# Effective degeneracy of a defect with excited states and several configurations

A charge transition level compares two charge states of a defect. Each charge state may have many internal states: spin, orbital and structural. This guide sums over them, finds the level at which the two charge states are equally populated, and separates its enthalpy from its entropy. At each stop, write down your prediction before reading on.

## 1. Premises and conventions

- The defects are independent and in equilibrium with a heat bath at temperature $T$ and an electron reservoir at Fermi level $\mu$.
- Two charge states are counted. The *filled* state $f$ holds one electron more than the *empty* state $e$. For a donor, $f$ is neutral and $e$ is singly positive.
- Charge state $c$ ($c=f$ or $e$) has levels $E_{c,i}$ with degeneracies $g_{c,i}$, where $i=0$ is the lowest level. Excitation energies are $\Delta_{c,i}=E_{c,i}-E_{c,0}\ge 0$.
- These energies and the band edges do not depend on temperature or pressure. There is then no volume term, and enthalpy equals energy.
- All electron energies, including $\mu$, share one zero. $k$ is Boltzmann's constant.

The ground-to-ground transition level is

$$E_t=E_{f,0}-E_{e,0}.$$

## 2. Sum over the internal states

**Stop and predict.** The filled state gains an excited level. At fixed $\mu$ and $T$, does the ratio of filled to empty defects rise or fall?

The Gibbs distribution gives a state with energy $E$ and $n$ electrons a weight $\exp[-(E-n\mu)/kT]$. Electrons common to both charge states contribute a common factor, which cancels in the ratio. Adding the weights within each charge state gives

$$\frac{N_f}{N_e}=\frac{\sum_i g_{f,i}\,e^{-(E_{f,i}-\mu)/kT}}{\sum_i g_{e,i}\,e^{-E_{e,i}/kT}} .$$

Take the ground-level exponential out of each sum. What remains is the effective degeneracy

$$g_c(T)=\sum_i g_{c,i}\,e^{-\Delta_{c,i}/kT},$$

and the ratio becomes

$$\frac{N_f}{N_e}=\frac{g_f}{g_e}\,e^{(\mu-E_t)/kT}.$$

Every term in $g_f$ is positive, so an added filled level raises the ratio.

## 3. The apparent level

**Stop and predict.** If $g_f>g_e$, does the Fermi level for equal populations lie above or below $E_t$?

Set $N_f=N_e$, take the logarithm and solve for $\mu$. The solution is the apparent level

$$\boxed{E^*(T)=E_t-kT\ln\frac{g_f(T)}{g_e(T)}}$$

It lies below $E_t$ when $g_f>g_e$: the filled state has more ways to occur, so a lower Fermi level suffices to fill half the defects. Substituting $E^*$ into the ratio gives $N_f/N_e=e^{(\mu-E^*)/kT}$, and the empty fraction is

$$p_e=\frac{N_e}{N_e+N_f}=\frac{1}{1+e^{(\mu-E^*)/kT}} .$$

## 4. Enthalpy and entropy

$E^*$ is the difference of the free energies $E_{c,0}-kT\ln g_c$ of the two charge states. It is therefore the free energy of filling, apart from the reservoir's contribution $-\mu$.

**Stop and predict.** Excited filled levels lower $E^*$. Do they also lower the enthalpy of filling?

Differentiate the effective degeneracy:

$$\frac{dg_c}{dT}=\frac{1}{kT^2}\sum_i g_{c,i}\Delta_{c,i}e^{-\Delta_{c,i}/kT}.$$

Dividing by $g_c$ turns the sum into a thermal mean:

$$kT^2\frac{d\ln g_c}{dT}=\langle\Delta\rangle_c,\qquad
\langle\Delta\rangle_c=\frac{1}{g_c}\sum_i g_{c,i}\Delta_{c,i}e^{-\Delta_{c,i}/kT}.$$

The entropy of filling is then

$$S=-\frac{dE^*}{dT}=k\ln\frac{g_f}{g_e}+\frac{\langle\Delta\rangle_f-\langle\Delta\rangle_e}{T}.$$

In the enthalpy $H=E^*+TS$ the logarithms cancel:

$$\boxed{H=E_t+\langle\Delta\rangle_f-\langle\Delta\rangle_e}$$

Excited filled levels thus raise the enthalpy although they lower the apparent level. The entropy term accounts for the difference.

The enthalpy is also a slope. Since $d/d(1/T)=-T^2\,d/dT$,

$$\frac{d(E^*/T)}{d(1/T)}=E^*-T\frac{dE^*}{dT}=H .$$

A plot of $E^*/T$ against $1/T$ has slope $H$, not $E^*$.

## 5. Donor levels from several valleys

Consider a donor electron with one orbital from each equivalent conduction-band valley. The orbitals are taken as orthonormal, with equal diagonal energies. Spin–orbit coupling is left out, so spin doubles every level.

### Three valleys

Let every pair of valleys be coupled by the same matrix element $-v$, with $v>0$. Measured from the diagonal energy, the Hamiltonian is

$$K=-v\begin{pmatrix}0&1&1\\1&0&1\\1&1&0\end{pmatrix}.$$

**Stop and predict.** How do the three orbital levels split?

The vector $(1,1,1)$ gives $-2v$. Any vector whose components sum to zero gives $+v$, and there are two independent vectors of this kind. The ground orbital is a singlet, and a doublet lies $\Delta=3v$ above it. With spin,

$$g_f=2\left[1+2e^{-\Delta/kT}\right],\qquad
\langle\Delta\rangle_f=\frac{2\Delta e^{-\Delta/kT}}{1+2e^{-\Delta/kT}} .$$

The effective degeneracy tends to 2 for $kT\ll\Delta$ and to 6 for $kT\gg\Delta$.

### Six valleys

The same method serves a six-valley model of phosphorus in silicon, with valleys along $\pm x,\pm y,\pm z$. Let opposite valleys be coupled by $-u$ and perpendicular ones by $-v$, with $u,v>0$.

- The fully symmetric combination $A_1$ has energy $-u-4v$.
- The three combinations odd within one opposite pair, $T_2$, have energy $+u$.
- The two combinations even within each pair and summing to zero, $E$, have energy $-u+2v$.

The excitation energies are $\Delta_{T_2}=2u+4v$ and $\Delta_E=6v$, both positive. Hence

$$g_f=2\left[1+3e^{-\Delta_{T_2}/kT}+2e^{-\Delta_E/kT}\right].$$

## 6. Configurations: sum or separate?

Suppose a defect passes between structural configurations $r$ and reaches equilibrium among them. The configurations are then further internal states. If the lowest level of configuration $r$ lies $\delta_r$ above the lowest level of that charge state, and $g_r$ is its own effective degeneracy, grouping the terms of the sum gives

$$g_c(T)=\sum_r e^{-\delta_r/kT}g_r(T).$$

**Stop and predict.** Nitrogen donors in 4H-SiC occupy hexagonal ($h$) and cubic ($k$) sites. If no atom changes site, should the two sites enter one such sum?

They should not: each donor samples the states of its own site alone. The site fractions $x_h$ and $x_k$ are fixed, and the averages are taken after the statistics:

$$p_e=\sum_{s=h,k}\frac{x_s}{1+a_s z},\qquad z=e^{\mu/kT},\quad a_s=\frac{g_{f,s}}{g_{e,s}}e^{-E_{t,s}/kT}.$$

Could a single level with some constant $A$, $p_e=1/(1+Az)$, reproduce this at every Fermi level? Take $x_h=x_k=1/2$.

- For small $z$, comparing the terms linear in $z$ requires $A=(a_h+a_k)/2$.
- For large $z$, comparing the terms in $1/z$ requires $1/A=(1/a_h+1/a_k)/2$.

The product of the two right-hand sides must equal 1, but it is

$$\frac{a_h+a_k}{2}\cdot\frac{1}{2}\left(\frac1{a_h}+\frac1{a_k}\right)=1+\frac{(a_h-a_k)^2}{4a_ha_k}.$$

One level therefore suffices only if $a_h=a_k$, that is, if the apparent levels coincide. Otherwise each site keeps its own $g_f$ and $E^*$.

## 7. Illustration: nitrogen on two sites in 4H-SiC

Measure depths downward from the conduction-band edge $E_C$. The ground-to-ground depth is $I=E_C-E_t$. The results above become

$$I^*=E_C-E^*=I+kT\ln\frac{g_f}{g_e},\qquad
H_{\rm ion}=E_C-H=I-\langle\Delta\rangle_f+\langle\Delta\rangle_e .$$

Here $H_{\rm ion}$ is the enthalpy of moving the electron from the donor to the band edge.

The model assumes three equivalent valleys with the coupling of Section 5 on each site, and a nondegenerate ionized donor without excited levels: $g_e=1$ and $\langle\Delta\rangle_e=0$. The assumed depths are $I_h=$ 60 meV and $I_k=$ 120 meV. The assumed splittings are $\Delta_h=$ 10 meV and $\Delta_k=$ 45 meV. Half of the donors are assumed to occupy each site, without exchange.

The temperature is 300 K, so $kT=$ 25.9 meV. The Fermi level is set 0.15 eV below $E_C$.

**Stop and predict.** Which site has the larger effective degeneracy? Which has the larger enthalpy shift?

For the hexagonal site,

$$g_{f,h}=2\left[1+2e^{-\Delta_h/kT}\right]=4.72,$$

$$I_h^*=I_h+kT\ln g_{f,h}=100\ \text{meV}.$$

The same steps for both sites give:

| Quantity | Hexagonal | Cubic |
|---|---:|---:|
| Effective degeneracy $g_f$ | 4.72 | 2.70 |
| Apparent depth $I^*$ (meV) | 100 | 146 |
| Mean excitation $\langle\Delta\rangle_f$ (meV) | 5.76 | 11.7 |
| Ionization enthalpy $H_{\rm ion}$ (meV) | 54.2 | 108 |
| Ionized fraction | 0.873 | 0.542 |

The hexagonal site has the larger effective degeneracy, because its excited doublet is closer to the ground level. The cubic site has the larger enthalpy shift: its doublet is less populated, but each excitation costs more energy.

On both sites the apparent depth exceeds $I$, while the ionization enthalpy is smaller than $I$.

The apparent depth and the ionization enthalpy of the cubic site move apart as the temperature rises, the first upward and the second downward from $I_k$. They are plotted against temperature with $I_k=$ 120 meV and $\Delta_k=$ 45 meV held fixed. The enthalpy stays close to $I_k$ at low temperature, where the excited doublet is hardly populated, while the apparent depth already rises there because of the spin degeneracy.

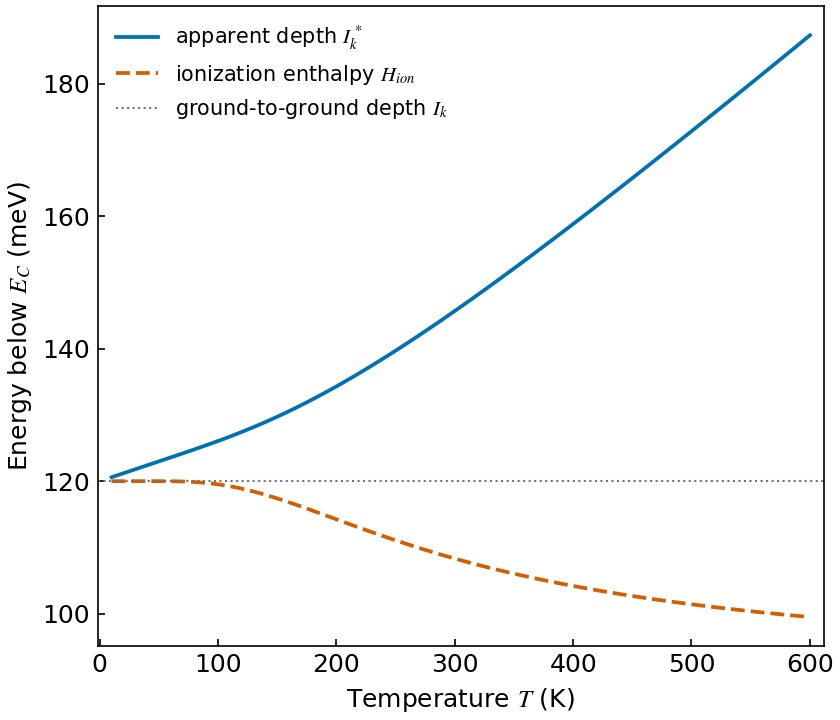

To refer the levels to the valence-band edge, use the compiled band gap of 3.26 eV (Deguchi 2016), whose temperature is not stated and which the model takes as constant. The apparent levels $E_g-I^*$ lie 3.160 eV (hexagonal) and 3.114 eV (cubic) above that edge.

Averaging over the sites gives an ionized fraction of 0.707. Keeping just the spin doublet, $g_f=2$, would give 0.778 at the same Fermi level. In this model, the excited valley states therefore lower the ionized fraction by 0.0710.